EXCHANGE OF A TRACER AMONG n POOLS: SOLUTION KEY

PROBLEM

A closed system contains n ≥ 2 pools of one chemical element. Pool i holds a_i atoms, and the fraction x_i of them carries an isotopic label. The following premises hold.

P1. Every a_i is positive and constant in time.
P2. Each pool is well mixed, and labelled and unlabelled atoms behave alike. Every atom of a pool therefore has the same chance of leaving it. Label is neither created nor destroyed.
P3. For each pair of pools, as many atoms pass from i to j per unit time as from j to i. This number is R_ij = R_ji ≥ 0. It is constant in time, and R_ii = 0.
P4. The pools are connected: from any pool, any other can be reached through a chain of pairs with R_ij > 0.
P5. The pools are large enough for x_i to be treated as a continuous variable and for the fluxes to be replaced by their mean values.

Tasks:
(a) Derive the rate equations for the x_i.
(b) Bring them into the form of a symmetric eigenvalue problem.
(c) Show that one eigenvalue is zero and that the other n − 1 are real and positive. Show by an example what premise P3 contributes.
(d) Find x_i(t) for any initial labelling.
(e) Label one pool alone and find its initial slope.
(f) Work out the rates and amplitudes for n = 3.
(g) Apply the result to the oxygen pools of a model gate oxide under oxygen gas.

Sums over i and j run over all n pools unless a restriction is written. The total number of atoms is M = Σ_i a_i, and the share of pool i is f_i = a_i/M. A superscript T denotes the transpose.

SOLUTION

(a) Rate equations

Pool i contains a_i x_i labelled atoms. By P3, R_ij atoms enter it from pool j per unit time. By P2, the fraction x_j of these is labelled, so the labelled inflow from j is R_ij x_j. In the same time R_ij atoms leave pool i for pool j, and the fraction x_i of these is labelled. The labelled outflow to j is R_ij x_i. Since a_i is constant, the balance reads

a_i dx_i/dt = Σ_j R_ij (x_j − x_i).   (1)

Two properties follow at once.

First, if all x_i have the same value, every bracket vanishes and nothing changes. A uniform labelling is a stationary state.

Second, summing (1) over i gives

d/dt Σ_i a_i x_i = Σ_i Σ_j R_ij (x_j − x_i) = 0.

The double sum vanishes because exchanging the names i and j reverses the sign of the bracket and leaves R_ij unchanged. The total amount of label is therefore conserved.

(b) Symmetric form

Define the matrix L by

L_ii = Σ_j R_ij,   L_ij = −R_ij for i ≠ j.

Then Σ_j L_ij x_j = Σ_j R_ij (x_i − x_j). With A = diag(a_1, …, a_n), equation (1) becomes

A dx/dt = −L x.   (2)

L is symmetric, but the matrix A⁻¹L that acts on x has the elements −R_ij/a_i off the diagonal. These differ from −R_ij/a_j when R_ij > 0 and the two pools have different sizes. The symmetry is restored by a change of variable:

y_i = √a_i x_i, or y = A^(1/2) x.

Insert x = A^(−1/2) y into (2) and multiply from the left by A^(−1/2):

dy/dt = −S y,   S = A^(−1/2) L A^(−1/2).   (3)

The elements of S are

S_ii = (1/a_i) Σ_j R_ij,   S_ij = −R_ij/√(a_i a_j) for i ≠ j.   (4)

Since R_ij = R_ji, S is real and symmetric. Moreover, S = A^(1/2) (A⁻¹L) A^(−1/2), so S and A⁻¹L are similar matrices and have the same eigenvalues.

(c) Eigenvalues

The spectral theorem for real symmetric matrices states that S has n real eigenvalues λ_k, counted with multiplicity, and n real orthonormal eigenvectors u_k. The i-th component of u_k is written u_ik, and k runs from 0 to n − 1.

The sign of the eigenvalues follows from the quadratic form of S. For any real y and x = A^(−1/2) y,

yᵀS y = xᵀL x = Σ_i Σ_j R_ij (x_i² − x_i x_j).

Exchange the names i and j and take the mean of the two expressions:

yᵀS y = ½ Σ_i Σ_j R_ij (x_i − x_j)² ≥ 0.   (5)

For y = u_k the left side equals λ_k, because u_k is normalised. Hence λ_k ≥ 0 for every k.

An eigenvector with eigenvalue zero makes the left side of (5) vanish. No term on the right is negative, so each term must then be zero, and x_i = x_j for every pair with R_ij > 0. By P4 the equality carries along the chains to all pools, so x is uniform. Conversely, a uniform x gives L x = 0. The eigenvalue zero therefore occurs once. Its normalised eigenvector is

u_i0 = √(a_i/M) = √f_i.   (6)

Order the eigenvalues as 0 = λ_0 < λ_1 ≤ … ≤ λ_(n−1). The n − 1 eigenvalues with k ≥ 1 are real and positive.

What P3 contributes. Constant pool sizes alone do not ensure real eigenvalues. Take three pools of equal size a, with a one-way flow of F atoms per unit time around the cycle 1 → 2 → 3 → 1. Each pool gains as much as it loses, so P1 holds, but the flow between two pools has no equal counterflow. The label balances are

a dx_1/dt = F(x_3 − x_1),   a dx_2/dt = F(x_1 − x_2),   a dx_3/dt = F(x_2 − x_3).

The trial solution x_i = v_i exp(−zFt/a) gives

(1 − z)v_1 = v_3,   (1 − z)v_2 = v_1,   (1 − z)v_3 = v_2.

If one v_i were zero, these relations would make all of them zero. For a nontrivial solution the three relations may therefore be multiplied and the product v_1 v_2 v_3 cancelled:

(1 − z)³ = 1, or z(z² − 3z + 3) = 0.

The nonzero roots are z = (3 ± i√3)/2. They are complex, and the corresponding approach to equilibrium is a damped oscillation. Under P3 such roots are excluded, because S is then symmetric.

(d) Time course for any initial labelling

The eigenvectors form an orthonormal basis, so y(t) = Σ_k q_k(t) u_k with q_k = u_kᵀy. Taking the scalar product of (3) with u_k gives dq_k/dt = −λ_k q_k, and therefore q_k(t) = c_k exp(−λ_k t). The constants are fixed by the initial labelling:

c_k = Σ_j u_jk √a_j x_j(0).

Return to x_i = y_i/√a_i. The term k = 0 is constant, and by (6) it equals

c_0 u_i0/√a_i = (1/M) Σ_j a_j x_j(0) = x̄.

This is the mean labelling, the same for all pools. The full solution is

x_i(t) = x̄ + Σ_(k≥1) (c_k u_ik/√a_i) exp(−λ_k t).   (7)

The approach to equilibrium is a sum of n − 1 real decaying exponentials. If eigenvalues coincide, their terms merge into one exponential. If c_k u_ik = 0, term k is absent from pool i. The number of distinct exponentials seen in one pool is therefore at most n − 1.

The distance from equilibrium can be measured by the weighted sum of squares. Since the u_k are orthonormal,

Σ_i a_i (x_i − x̄)² = Σ_(k≥1) c_k² exp(−2λ_k t).

Each term on the right with c_k ≠ 0 decreases in time. Because λ_k ≥ λ_1, the whole sum is at most its initial value times exp(−2λ_1 t). The smallest positive eigenvalue thus sets a guaranteed rate of approach.

(e) One labelled pool and its initial slope

Let pool i be fully labelled at t = 0 and all others unlabelled: x_i(0) = 1 and x_j(0) = 0 for j ≠ i. Then c_k = √a_i u_ik and x̄ = f_i. Equation (7) gives for the labelled pool

x_i(t) = f_i + Σ_(k≥1) u_ik² exp(−λ_k t),   (8)

and for another pool j

x_j(t) = f_i + √(a_i/a_j) Σ_(k≥1) u_ik u_jk exp(−λ_k t).   (9)

No amplitude in (8) is negative. At t = 0 the amplitudes add up to 1 − f_i, which is positive, so at least one of them is positive. The labelled pool therefore falls steadily towards f_i and never passes below it. In (9) the products u_ik u_jk may have either sign, so this argument does not exclude a maximum in another pool.

Differentiate (8) at t = 0. The term k = 0 may be added to the sum because λ_0 = 0:

−dx_i/dt at t = 0 equals Σ_k λ_k u_ik² = S_ii.

The last equality is the diagonal element of the spectral decomposition S = Σ_k λ_k u_k u_kᵀ. With (4),

−dx_i/dt at t = 0 equals s_i = (1/a_i) Σ_j R_ij.   (10)

Equation (1) confirms this directly. With x_i = 1 and every other x_j = 0, its right side is −Σ_j R_ij.

The initial slope times the pool size is thus the total exchange flux of the labelled pool. The separate fluxes follow from the initial rise of the other pools. For j ≠ i, equation (1) gives

dx_j/dt at t = 0 equals R_ij/a_j.   (11)

If all other pools start at a common background b and pool i starts at b + Δ, the constant b can be subtracted because a uniform labelling is stationary. By linearity, the slopes (10) and (11) are then multiplied by Δ.

Relation between slope and decay rates. Divide s_i = Σ_(k≥1) λ_k u_ik² by the sum of the weights, Σ_(k≥1) u_ik² = 1 − f_i. The quotient is a weighted mean of the positive eigenvalues, so

λ_1 ≤ s_i/(1 − f_i) ≤ λ_(n−1).   (12)

The initial slope therefore measures a mean of the decay rates. The sum of the slopes, found by labelling each pool in turn, is the trace of S and equals the sum of all decay rates:

Σ_i s_i = Σ_(k≥1) λ_k.

(f) Three pools

For n = 3 the characteristic polynomial of S is

det(λI − S) = λ³ − Tλ² + Dλ − det S.

Here T is the trace and D is the sum of the three principal 2 × 2 minors. Since zero is an eigenvalue, det S = 0. From (4),

T = (R_12 + R_13)/a_1 + (R_12 + R_23)/a_2 + (R_13 + R_23)/a_3.   (13)

For two pools i and j, with k the third pool, the minor is

S_ii S_jj − S_ij² = [(R_ij + R_ik)(R_ij + R_jk) − R_ij²]/(a_i a_j).

The term R_ij² cancels. What remains is Q/(a_i a_j), where

Q = R_12 R_13 + R_12 R_23 + R_13 R_23

is the same for all three minors. Adding them gives

D = Q [1/(a_1 a_2) + 1/(a_1 a_3) + 1/(a_2 a_3)] = Q M/(a_1 a_2 a_3).   (14)

The two decay rates are the roots of λ² − Tλ + D = 0:

λ_± = ½ [T ± √(T² − 4D)].   (15)

Now label pool 2 alone and let λ_+ ≠ λ_−. Write

x_2(t) = f_2 + A_+ exp(−λ_+ t) + A_− exp(−λ_− t).

The initial value gives A_+ + A_− = 1 − f_2, and the slope (10) gives λ_+A_+ + λ_−A_− = s_2. The solution of these two equations is

A_+ = [s_2 − λ_−(1 − f_2)]/(λ_+ − λ_−),
A_− = [λ_+(1 − f_2) − s_2]/(λ_+ − λ_−).   (16)

For pool j = 1 or 3, write

x_j(t) = f_2 + B_j+ exp(−λ_+ t) + B_j− exp(−λ_− t).

The initial value zero gives B_j+ + B_j− = −f_2. With r_j = R_2j/a_j, the rise (11) gives λ_+B_j+ + λ_−B_j− = −r_j. Hence

B_j+ = (λ_− f_2 − r_j)/(λ_+ − λ_−),
B_j− = (r_j − λ_+ f_2)/(λ_+ − λ_−).   (17)

The slower exponential outlasts the faster one. If r_j > λ_+ f_2, then B_j− > 0, and pool j approaches its final value from above. As it started from zero, it must have passed through a maximum. Setting dx_j/dt = 0 gives the time of this maximum:

t_max = ln{λ_+(r_j − λ_− f_2)/[λ_−(r_j − λ_+ f_2)]}/(λ_+ − λ_−).   (18)

Under the stated condition both brackets are positive and the argument of the logarithm exceeds 1, so t_max is positive. The ratio of the two exponentials changes monotonically in time, so there is no second extremum.

(g) Numerical illustration: oxygen pools of a model gate oxide

A closed chamber of volume 100 cm³ contains O₂ at 100 Pa and a uniform temperature of 900 K. It also holds an oxide film of area 100 cm². The three oxygen pools are the gas (1), the surface layer of the oxide (2) and the oxide interior (3), which is 5 nm thick. Premises P1 to P5 are applied to this model. The interior is treated as one well-mixed pool. It exchanges oxygen with the surface layer but not directly with the gas, so R_13 = 0. At t = 0 the surface layer alone is labelled.

The parameters of the model are assumed as follows:
- oxygen density of the interior: 5 × 10²² cm⁻³
- oxygen density of the surface layer: 10¹⁵ cm⁻²
- exchange flux between gas and surface: 2 × 10¹³ atoms cm⁻² s⁻¹
- exchange flux between surface and interior: 10¹³ atoms cm⁻² s⁻¹

Step 1: pool sizes. The ideal gas law gives pV/(k_B T) molecules, each with two oxygen atoms. The other pools are density times area, or density times area times thickness:

a_1 = 2pV/(k_B T) = 1.61 × 10¹⁸
a_2 = 1.00 × 10¹⁷
a_3 = 2.50 × 10¹⁸

The final labelling of all pools is f_2 = a_2/M = 0.0238.

Step 2: exchange rates. Multiplying the fluxes by the film area gives

R_12 = 2.00 × 10¹⁵ s⁻¹
R_23 = 1.00 × 10¹⁵ s⁻¹

Step 3: initial slope. By (10), the labelled surface layer starts to lose its label at the rate

s_2 = (R_12 + R_23)/a_2 = 0.0300 s⁻¹.

Step 4: decay rates. Equations (13) and (14) give T = 0.0316 s⁻¹ and D = 2.09 × 10⁻⁵ s⁻². From (15),

λ_+ = 0.0310 s⁻¹
λ_− = 6.76 × 10⁻⁴ s⁻¹

The corresponding times 1/λ are 32.3 s and 1480 s. The weighted mean in (12) is s_2/(1 − f_2) = 0.0307 s⁻¹, which lies between the two rates as required.

Step 5: amplitudes. Equations (16) and (17) give

Pool | amplitude of exp(−λ_+ t) | amplitude of exp(−λ_− t)
Gas (1) | −0.0405 | 0.0167
Surface (2) | 0.969 | 0.00764
Interior (3) | −0.0127 | −0.0111

Both amplitudes of the surface layer are positive, so it falls steadily. Both amplitudes of the interior are negative, so it rises steadily to f_2. The gas has amplitudes of opposite sign, with a positive slow term. It therefore passes through a maximum above f_2.

Step 6: labelling after 60 s. Inserting this time gives

x_1 = 0.0335, x_2 = 0.182, x_3 = 0.0111.

The sum a_1x_1 + a_2x_2 + a_3x_3 equals a_2, the amount of label supplied.

Step 7: maximum in the gas. Equation (18) gives t_max = 155 s, when the labelled fraction of the gas is x_1 = 0.0385. Since R_13 = 0, equation (1) for the gas reads a_1 dx_1/dt = R_12(x_2 − x_1). At the maximum the gas and the surface layer must therefore have the same labelling, and the surface formula indeed gives x_2 = 0.0385. From then on the gas returns label through the surface layer to the interior, until all three pools reach the common fraction 0.0238.

The plot below shows the three labelled fractions against time on logarithmic axes, for the gas at 100 Pa and 900 K and with the pool sizes and exchange fluxes held fixed at the values above. The falling curve of the surface layer crosses that of the gas at the gas maximum, at t_max = 155 s. Afterwards both approach f_2 from above, while the interior rises to it from below.

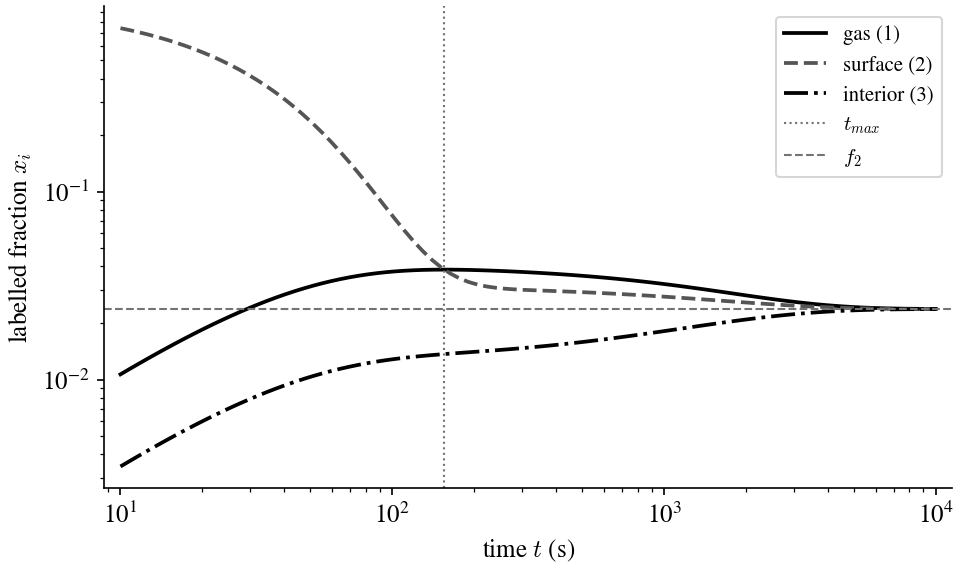

